\section*{The Fr\"ohlich vertex from the macroscopic field}

A longitudinal optical phonon in a polar crystal carries an electric potential, and that potential scatters electrons. Six problems build the coupling strength. At each prompt, write down your prediction before reading on.

\textbf{Premises and conventions.} SI units are used, with $e>0$ and electron charge $-e$. The crystal is cubic and insulating, with two atoms per primitive cell of volume $\Omega$, reduced mass $\mu$ and no strain. Let $\mathbf u$ be the displacement of the positive sublattice relative to the negative one, and set $\mathbf w=\sqrt{\mu/\Omega}\,\mathbf u$. Wavelengths are long compared with the cell, and retardation is neglected, so $\nabla\times\mathbf E=0$. The harmonic Born--Huang equations are
\begin{equation}
\ddot{\mathbf w}=-\omega_{TO}^2\mathbf w+\gamma\mathbf E,\qquad
\mathbf P=\gamma\mathbf w+\varepsilon_0(\varepsilon_\infty-1)\mathbf E .
\label{bh}
\end{equation}
The relative permittivity is $\varepsilon_\infty$ with the ions clamped and $\varepsilon_s$ in a static field.

\subsection*{Problem 1: What fixes $\gamma$?}
Express $\gamma$ through the two permittivities, and then through the Born effective charge $Z^*$.

\emph{Predict:} in a static field, which term of the first equation vanishes?

\textbf{Solution.} The acceleration vanishes, so $\mathbf w=\gamma\mathbf E/\omega_{TO}^2$. Inserting this in $\mathbf D=\varepsilon_0\mathbf E+\mathbf P=\varepsilon_0\varepsilon_s\mathbf E$ gives
\begin{equation}
\gamma^2=\varepsilon_0\,\omega_{TO}^2(\varepsilon_s-\varepsilon_\infty).
\label{gamma}
\end{equation}
Microscopically, the field exerts the force $Z^*e\mathbf E$ on the relative coordinate, so $\mu\ddot{\mathbf u}=-\mu\omega_{TO}^2\mathbf u+Z^*e\mathbf E$. Dividing by $\sqrt{\mu\Omega}$ turns this into the first equation of \eqref{bh}, with
\begin{equation}
\gamma=\frac{Z^*e}{\sqrt{\mu\Omega}} .
\label{zstar}
\end{equation}
The ionic polarization $Z^*e\mathbf u/\Omega$ equals $\gamma\mathbf w$ with the same $\gamma$.

\subsection*{Problem 2: Which modes carry a field?}
Find the field and the frequency of each optical mode with wave vector $\mathbf q\neq0$.

\emph{Predict:} there is no free charge, so $\nabla\cdot\mathbf D=0$. Does a displacement perpendicular to $\mathbf q$ produce a field?

\textbf{Solution.} For a plane wave, $\nabla\times\mathbf E=0$ makes $\mathbf E_{\mathbf q}$ parallel to $\hat{\mathbf q}=\mathbf q/q$, and $\nabla\cdot\mathbf D=0$ requires $\hat{\mathbf q}\cdot(\varepsilon_0\varepsilon_\infty\mathbf E_{\mathbf q}+\gamma\mathbf w_{\mathbf q})=0$. Together they give
\begin{equation}
\mathbf E_{\mathbf q}=-\frac{\gamma}{\varepsilon_0\varepsilon_\infty}\,\hat{\mathbf q}\,(\hat{\mathbf q}\cdot\mathbf w_{\mathbf q}).
\label{field}
\end{equation}
The two transverse modes have $\hat{\mathbf q}\cdot\mathbf w_{\mathbf q}=0$. They carry no macroscopic field and keep the frequency $\omega_{TO}$. The longitudinal mode feels an extra restoring force, and with \eqref{gamma}
\begin{equation}
\omega_{LO}^2=\omega_{TO}^2+\frac{\gamma^2}{\varepsilon_0\varepsilon_\infty}
=\omega_{TO}^2\,\frac{\varepsilon_s}{\varepsilon_\infty}.
\label{lst}
\end{equation}
The last equality is the Lyddane--Sachs--Teller relation.

\subsection*{Problem 3: How large is one quantum of displacement?}
In a periodic volume $V$, write the longitudinal field as
\begin{equation}
\mathbf w(\mathbf r)=A\sum_{\mathbf q\ne0}\hat{\mathbf q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+a_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r}\right),
\quad [a_{\mathbf q},a_{\mathbf q'}^\dagger]=\delta_{\mathbf q\mathbf q'} .
\label{expand}
\end{equation}
Find $A>0$.

\emph{Predict:} which energy must each mode have per quantum?

\textbf{Solution.} The kinetic energy density is $\mu\dot{\mathbf u}^2/(2\Omega)=\dot{\mathbf w}^2/2$. The equation of motion $\ddot{\mathbf w}=-\omega_{LO}^2\mathbf w$ then fixes the Hamiltonian
\begin{equation}
H=\frac12\int_V\left(\dot{\mathbf w}^2+\omega_{LO}^2\mathbf w^2\right)d^3r .
\end{equation}
Since $a_{\mathbf q}(t)\propto e^{-i\omega_{LO}t}$, the velocity follows from \eqref{expand} by replacing $a_{\mathbf q}$ with $-i\omega_{LO}a_{\mathbf q}$ and $a^\dagger_{\mathbf q}$ with $i\omega_{LO}a^\dagger_{\mathbf q}$. The products $a_{\mathbf q}a_{-\mathbf q}$ and their conjugates cancel between the two terms of $H$, which leaves
\begin{equation}
H=2VA^2\omega_{LO}^2\sum_{\mathbf q\ne0}\left(a_{\mathbf q}^\dagger a_{\mathbf q}+\tfrac12\right).
\end{equation}
Each quantum must carry $\hbar\omega_{LO}$, so
\begin{equation}
A=\sqrt{\frac{\hbar}{2V\omega_{LO}}} .
\label{amp}
\end{equation}

\subsection*{Problem 4: What does the electron feel?}
Treat the electron as a point charge with potential energy $-e\phi(\mathbf r)$, where $\mathbf E=-\nabla\phi$. Write this energy as
\begin{equation}
H_{ep}=\sum_{\mathbf q\ne0}\left(g_{\mathbf q}a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+g_{\mathbf q}^*a_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r}\right)
\label{hep}
\end{equation}
and find $g_{\mathbf q}$.

\emph{Predict:} the field amplitude per quantum does not depend on $q$. How must the potential depend on $q$?

\textbf{Solution.} Integrating a plane wave divides it by $iq$, so the potential scales as $1/q$. From \eqref{field}, $\nabla\phi=\gamma\mathbf w/(\varepsilon_0\varepsilon_\infty)$, and \eqref{expand} gives
\begin{equation}
\phi(\mathbf r)=\frac{\gamma A}{\varepsilon_0\varepsilon_\infty}\sum_{\mathbf q\ne0}\frac{1}{iq}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}-a_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r}\right).
\end{equation}
Multiplying by $-e$ and comparing with \eqref{hep},
\begin{equation}
g_{\mathbf q}=\frac{ie\gamma}{\varepsilon_0\varepsilon_\infty q}\sqrt{\frac{\hbar}{2V\omega_{LO}}} .
\label{gq}
\end{equation}

\emph{Predict:} which two earlier results remove $\gamma$ and $\omega_{TO}$ from $|g_{\mathbf q}|^2$?

Equations \eqref{gamma} and \eqref{lst} combine to $\gamma^2=\varepsilon_0\varepsilon_\infty\omega_{LO}^2(\varepsilon_s-\varepsilon_\infty)/\varepsilon_s$. Hence
\begin{equation}
|g_{\mathbf q}|^2=\frac{e^2\hbar\omega_{LO}}{2\varepsilon_0Vq^2}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\label{frohlich}
\end{equation}
Using \eqref{zstar} instead gives the equivalent form
\begin{equation}
|g_{\mathbf q}|^2=\frac{e^4Z^{*2}\hbar}{2V\Omega\mu\,\omega_{LO}\,\varepsilon_0^2\varepsilon_\infty^2q^2} .
\label{gz}
\end{equation}
For the transverse modes $\phi_{\mathbf q}=0$, so their coupling through the macroscopic field vanishes.

\subsection*{Problem 5: Does the vertex restore static screening?}
Hold two electrons fixed at a separation $r$. With the ions clamped they repel with energy $e^2/(4\pi\varepsilon_0\varepsilon_\infty r)$. Let the phonons relax, and use \eqref{frohlich} for all $\mathbf q$ in the limit $V\to\infty$.

\emph{Predict:} which permittivity should the total energy contain?

\textbf{Solution.} With $G_{\mathbf q}=g_{\mathbf q}(e^{i\mathbf q\cdot\mathbf r_1}+e^{i\mathbf q\cdot\mathbf r_2})$, completing the square in $\hbar\omega_{LO}a^\dagger_{\mathbf q}a_{\mathbf q}+G_{\mathbf q}a_{\mathbf q}+G^*_{\mathbf q}a^\dagger_{\mathbf q}$ lowers the energy by $|G_{\mathbf q}|^2/(\hbar\omega_{LO})$. The part that depends on $\mathbf r=\mathbf r_1-\mathbf r_2$ is
\begin{equation}
U_{ph}=-\sum_{\mathbf q\ne0}\frac{2|g_{\mathbf q}|^2}{\hbar\omega_{LO}}\cos(\mathbf q\cdot\mathbf r)
=-\frac{e^2}{4\pi\varepsilon_0r}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right),
\end{equation}
where the sum became an integral through
\begin{equation}
\int\frac{d^3q}{(2\pi)^3}\frac{\cos(\mathbf q\cdot\mathbf r)}{q^2}
=\frac1{2\pi^2r}\int_0^\infty\frac{\sin x}{x}\,dx=\frac1{4\pi r}.
\end{equation}
Adding the clamped-ion repulsion leaves $e^2/(4\pi\varepsilon_0\varepsilon_sr)$. The static permittivity appears, which confirms the prefactor of \eqref{frohlich}.

\subsection*{Problem 6: A model of cubic GaN}
Take a zinc-blende crystal with atomic masses 69.723~amu for Ga and 14.007~amu for N. Its assumed parameters are a lattice constant $a=$ 0.45~nm, $\varepsilon_\infty=$ 5.5, $Z^*=$ 2.7 and $\hbar\omega_{TO}=$ 70~meV. Find $\hbar\omega_{LO}$, $\varepsilon_s$, and $|g_{\mathbf q}|$ at $q=$ 0.5~nm$^{-1}$ in a volume $V=$ 1000~nm$^3$.

\emph{Predict:} $\varepsilon_s$ is not given. Which quantity supplies it?

\textbf{Solution.} The effective charge does, through the splitting of the two frequencies. The face-centred cubic cell holds four primitive cells, so $\Omega=a^3/4=$ 0.0228~nm$^3$. The reduced mass is $\mu=$ 11.7~amu. Equations \eqref{zstar} and \eqref{lst} give
\begin{equation}
\omega_{LO}^2=\omega_{TO}^2+\frac{Z^{*2}e^2}{\varepsilon_0\varepsilon_\infty\mu\Omega},
\qquad \varepsilon_s=\varepsilon_\infty\frac{\omega_{LO}^2}{\omega_{TO}^2},
\end{equation}
so $\hbar\omega_{LO}=$ 93.1~meV and $\varepsilon_s=$ 9.74. The wavelength $2\pi/q$ spans 27.9 lattice constants, in keeping with the long-wavelength premise. Equation \eqref{frohlich} then yields
\begin{equation}
|g_{\mathbf q}|=\text{16.3 meV},
\end{equation}
and \eqref{gz} gives the same value.

The longitudinal phonon energy lies above the transverse one for every nonzero $Z^*$, and the gap between them widens as the effective charge grows. The figure plots both energies against $Z^*$, with $\hbar\omega_{TO}=$ 70~meV, $\varepsilon_\infty=$ 5.5, $a=$ 0.45~nm and the atomic masses held fixed. The curves meet at $Z^*=0$, and the vertical line marks the model's $Z^*=$ 2.7, where the splitting is 23.1~meV.

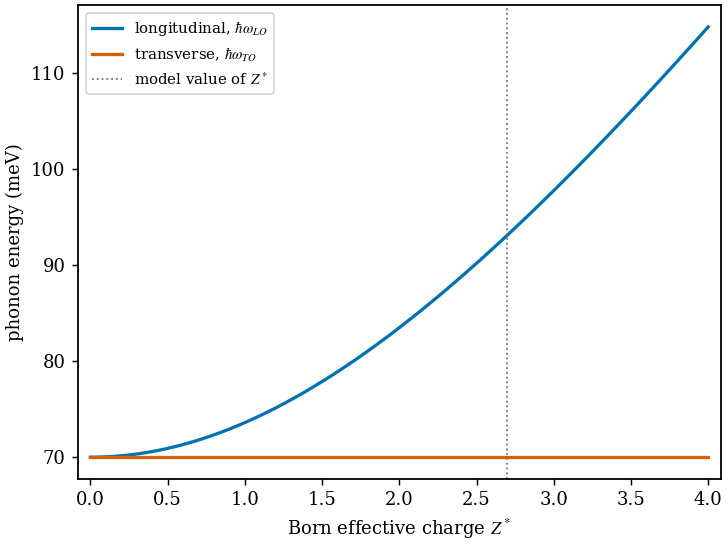

\emph{Predict:} what happens to $|g_{\mathbf q}|$ when $q$ doubles at fixed $V$?

It halves, to 8.16~meV. The transverse modes of the same model have zero coupling through the macroscopic field at both wave vectors. These values belong to the model with its assumed parameters.